# Log-slope at the edge of an attenuated phase-shifting grating

## Setting and conventions

I take a grating of equal lines and spaces with pitch $p$. All lengths are at wafer scale, with the reduction of the lens divided out. The clear space has amplitude transmission 1. The background has intensity transmission $T$ and a phase shift of $\pi$, so its amplitude transmission is $-t$ with $t=\sqrt T$ and $0\le t<1$. With the origin at the centre of a clear space,

$$
m(x)=\begin{cases}1, & |x|<p/4,\\ -t, & p/4<|x|<p/2,\end{cases}
\qquad m(x+p)=m(x).
$$

The light is one plane wave at normal incidence. The lens is in focus, free of aberrations, and passes every spatial frequency below $f_c=\mathrm{NA}/\lambda$ with factor 1, where $\lambda$ is the vacuum wavelength. I treat the field as a scalar $E(x)$ and set $I=E^2$, so that a fully clear mask gives $I=1$.

The nominal edge is at $x=p/4$. I normalise the log-slope there with the nominal line width $w=p/2$ and count it as positive:

$$
\mathrm{NILS}=w\left|\frac{d\ln I}{dx}\right|_{x=p/4}.
$$

The claim to derive is

$$
\boxed{\mathrm{NILS}=8\,\frac{1+t}{1-t}}\qquad\text{for } 1<f_cp<3 .
$$

My working case is a KrF exposure with the wavelength set to 248 nm, a pitch of 500 nm, $\mathrm{NA}=$ 0.60 and a binary chrome mask, $T=$ 0. Then $f_cp=$ 1.21, which lies inside the stated range.

## Derivation 1: adding the three beams

**Orders of the mask.** I write the mask as a uniform background $-t$ plus clear spaces of height $1+t$. The amplitude of order $k$ is

$$
a_k=\frac1p\int_{-p/2}^{p/2}m(x)\,e^{-2\pi ikx/p}\,dx .
$$

For $k=0$ the clear spaces cover half of the period, so

$$
a_0=-t+\frac{1+t}{2}=\frac{1-t}{2}.
$$

For $k\neq0$ the uniform background integrates to zero, and

$$
a_k=\frac{1+t}{p}\int_{-p/4}^{p/4}\cos\frac{2\pi kx}{p}\,dx=(1+t)\,\frac{\sin(\pi k/2)}{\pi k}.
$$

Hence $a_{1}=a_{-1}=(1+t)/\pi$, and all even orders other than zero vanish.

The phase shift acts on the two kinds of order in opposite ways. The background subtracts from the zero order, because there the two regions add with opposite signs. It adds to the first orders, because these measure the difference $1-(-t)$ between the regions.

**Orders in the pupil.** Order $k$ has the spatial frequency $k/p$. The first orders pass if $f_cp>1$. The second orders carry no amplitude, so the next ones that could contribute are the third, and these are blocked if $f_cp<3$. In my case the first order needs a numerical aperture of 0.496, which the lens supplies, and the third would need 1.49, which it does not.

**Image.** The three beams give

$$
E(x)=a_0+2a_1\cos\frac{2\pi x}{p}.
$$

Squaring and using $2\cos^2\phi=1+\cos2\phi$, I get

$$
I(x)=a_0^2+2a_1^2+4a_0a_1\cos\frac{2\pi x}{p}+2a_1^2\cos\frac{4\pi x}{p}.
$$

**Value at the edge.** At $x=p/4$ the first cosine is 0 and the second is $-1$. The two terms in $a_1^2$ cancel, which leaves

$$
I(p/4)=a_0^2=\frac{(1-t)^2}{4}.
$$

**Slope at the edge.** The derivative of the second harmonic is proportional to $\sin(4\pi x/p)$, which is $\sin\pi=0$ at the edge. The slope therefore comes from the interference of the zero order with the first orders:

$$
\left.\frac{dI}{dx}\right|_{p/4}=-\frac{8\pi a_0a_1}{p}=-\frac{4(1-t^2)}{p}.
$$

**Ratio.** Dividing the slope by the intensity and multiplying by $w=p/2$ gives

$$
\mathrm{NILS}=\frac p2\cdot\frac{8\pi a_1}{p\,a_0}=4\pi\,\frac{a_1}{a_0}=4\pi\cdot\frac{2(1+t)}{\pi(1-t)}=8\,\frac{1+t}{1-t}.
$$

This also shows where the gain comes from. The slope of $I$ itself falls with $t$, as $1-t^2$. The edge intensity falls as $(1-t)^2$, and the quotient of the two rises.

## Derivation 2: adding the responses of the edges

Here I use no diffraction orders. I build the image in real space from the steps of the mask and then let the number of steps grow.

**Line response of the lens.** The mask is uniform along the lines, so the image depends on $x$ alone. A line source that is narrow in $x$ produces the field

$$
h(u)=\int_{-f_c}^{f_c}e^{2\pi ifu}\,df=\frac{\sin(2\pi f_cu)}{\pi u},\qquad h(0)=2f_c .
$$

This function is even, and by the Dirichlet integral $\int_{-\infty}^{\infty}h(u)\,du=1$.

**A pattern with finitely many edges.** I measure position from the edge of interest, $u=x-p/4$. I keep $2M+1$ edges at $u_n=np/2$ with $n=-M,\dots,M$, and continue the two outermost levels to infinity. The central edge falls from 1 to $-t$ as $u$ increases, and the edges alternate, so the jump at $u_n$ is

$$
s_n=-(-1)^n(1+t).
$$

**Field at the central edge.** Reflection about $u=0$ exchanges clear and background regions. The outermost levels are exchanged too, because the number of edges is odd. Away from the edges, then,

$$
m_M(u)+m_M(-u)=1-t .
$$

Since $h$ is even with unit integral,

$$
E_M(0)=\int_{-\infty}^{\infty}h(u)\,m_M(u)\,du=\frac12\int_{-\infty}^{\infty}h(u)\,[m_M(u)+m_M(-u)]\,du=\frac{1-t}{2}.
$$

This holds for every $M$ and every $f_c$.

**Slope at the central edge.** A unit step at $u_n$ is imaged as $\int_{-\infty}^{u-u_n}h(v)\,dv$, whose derivative is $h(u-u_n)$. The sum over steps is finite, so I may differentiate it term by term:

$$
E_M'(0)=\sum_{n=-M}^{M}s_n\,h(-u_n)=-(1+t)\sum_{n=-M}^{M}(-1)^n h\!\left(\frac{np}{2}\right).
$$

With $\theta=\pi f_cp$ the samples of the line response are

$$
h(0)=\frac{2\theta}{\pi p},\qquad h\!\left(\frac{np}{2}\right)=\frac{2\sin n\theta}{\pi np}\quad(n\ne0).
$$

The terms $n$ and $-n$ are equal, which gives

$$
E_M'(0)=-\frac{2(1+t)}{\pi p}\,B_M,\qquad B_M=\theta+2\sum_{n=1}^{M}\frac{(-1)^n\sin n\theta}{n}.
$$

**Many edges.** The series $\ln(1+z)=\sum_{n\ge1}(-1)^{n+1}z^n/n$ converges to the principal logarithm on the unit circle, except at $z=-1$. I set $z=e^{i\theta}$ and take the imaginary part:

$$
\sum_{n=1}^{\infty}\frac{(-1)^n\sin n\theta}{n}=-\arg\!\left(1+e^{i\theta}\right),\qquad 1+e^{i\theta}=2\cos\frac\theta2\;e^{i\theta/2}.
$$

The condition $1<f_cp<3$ means $\pi<\theta<3\pi$. There $\cos(\theta/2)$ is negative, and its sign shifts the phase by $\pi$. The principal argument, which must lie between $-\pi$ and $\pi$, is therefore $\theta/2-\pi$. Hence

$$
\lim_{M\to\infty}B_M=\theta+2\left(\pi-\frac\theta2\right)=2\pi .
$$

The numerical aperture has dropped out. The slope of the field becomes $E'(0)=-4(1+t)/p$.

**Ratio.** Because $I=E^2$, the log-slope is $2E'/E$, and

$$
\mathrm{NILS}=\frac p2\cdot2\cdot\frac{4(1+t)}{p}\cdot\frac{2}{1-t}=8\,\frac{1+t}{1-t}.
$$

**Build-up in the chrome case.** For a finite pattern the same ratio is $\mathrm{NILS}_M=(4B_M/\pi)(1+t)/(1-t)$. At $t=0$ and my values of pitch, wavelength and aperture I obtain:

| Neighbours on each side, $M$ | $\mathrm{NILS}_M$ |
|---|---|
| 0 | 4.84 |
| 1 | 6.40 |
| 2 | 7.63 |
| 5 | 8.64 |
| $\infty$ | 8 |

The isolated edge lies below the grating value. With five neighbours on each side the sum lies above it, so the approach to the limit is not monotonic.

## What each route assumes

Both routes share these premises:

- The field behind the mask is piecewise constant, with values $1$ and $-t$ and abrupt edges.
- Illumination is a single plane wave at normal incidence, and the image field is a scalar.
- Lines and spaces are equal, the log-slope is taken at the nominal edge, and it is normalised with $w=p/2$.
- The background phase is exactly $\pi$, and $0\le t<1$.

**Derivation 1** assumes strict periodicity, so that the light leaves the mask in discrete orders. Of the pupil it needs two things: the orders $0$ and $\pm1$ pass with the same complex factor, and all other orders with nonzero amplitude are blocked. The common factor multiplies $E$ as a whole and cancels from the logarithmic derivative of $|E|^2$. The shape of the pupil between the orders does not enter.

**Derivation 2** assumes a definite pupil, with transmission 1 up to a sharp cutoff at $f_c$, since this fixes $h(u)$ at all distances. It does not start from a periodic mask. It takes the log-slope of the grating as the limit of the log-slopes of finite patterns centred on the edge. The condition on $f_cp$ enters through the branch of the logarithm, whereas in the first derivation it enters by counting the orders that pass.

## Values, and a bound set by the dark line

For the chrome mask $\mathrm{NILS}=8$, and at a pitch of 500 nm the log-slope is $16/p=$ 0.0320 nm⁻¹. Relative to chrome, an attenuated mask has the gain

$$
G=\frac{1+t}{1-t}.
$$

The edge value says nothing about the middle of the dark line, so I check that separately. At $x=p/2$ the field is $a_0-2a_1$. Between the edge and this point $E$ decreases monotonically from $a_0$. The intensity therefore stays below its edge value throughout the dark line, centre included, if $a_0-2a_1>-a_0$, that is, if $a_1<a_0$. In terms of $t$ this reads

$$
\frac{2(1+t)}{\pi}<1-t
\quad\Longleftrightarrow\quad
t<\frac{\pi-2}{\pi+2}.
$$

The corresponding bound on the intensity transmission is $T<$ 0.0493. Since $\mathrm{NILS}=4\pi a_1/a_0$, the same condition is $\mathrm{NILS}<4\pi=$ 12.6, or $G<\pi/2$.

To see both sides of the bound I compare chrome with two assumed background transmissions, $T=$ 0.04 and $T=$ 0.06. Intensities are relative to a fully clear mask.

| $T$ | NILS | Gain $G$ | $I$ at the edge | $I$ at the dark centre |
|---|---|---|---|---|
| 0 | 8 | 1 | 0.250 | 0.0187 |
| 0.04 | 12 | 1.50 | 0.160 | 0.132 |
| 0.06 | 13.2 | 1.65 | 0.143 | 0.172 |

In the second row the dark centre is still darker than the edge. In the third it is brighter, although the log-slope at the edge has risen further. A resist modelled as an intensity threshold, with the dose set to place the contour at the nominal edge, would then also be exposed in the middle of the line. Under this threshold model and the three-beam premises, the usable gain over chrome is bounded by $\pi/2$.

A peak in the middle of the dark line grows with $T$ in the three-beam image $I(x)$, plotted here across one dark line for the three masks of the table at a fixed pitch of 500 nm. Only for $T=$ 0.06 does this peak rise above the intensity that the same curve has at the nominal edges, which the vertical lines mark.

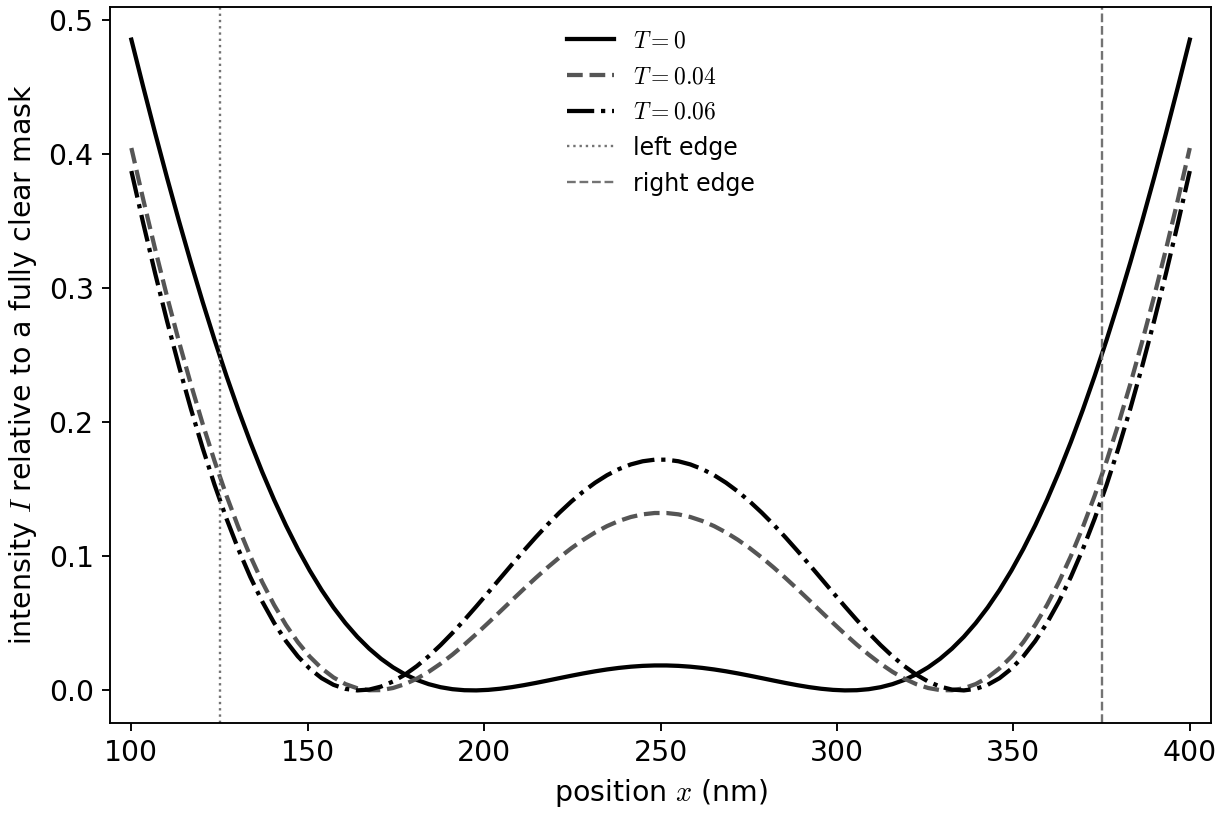

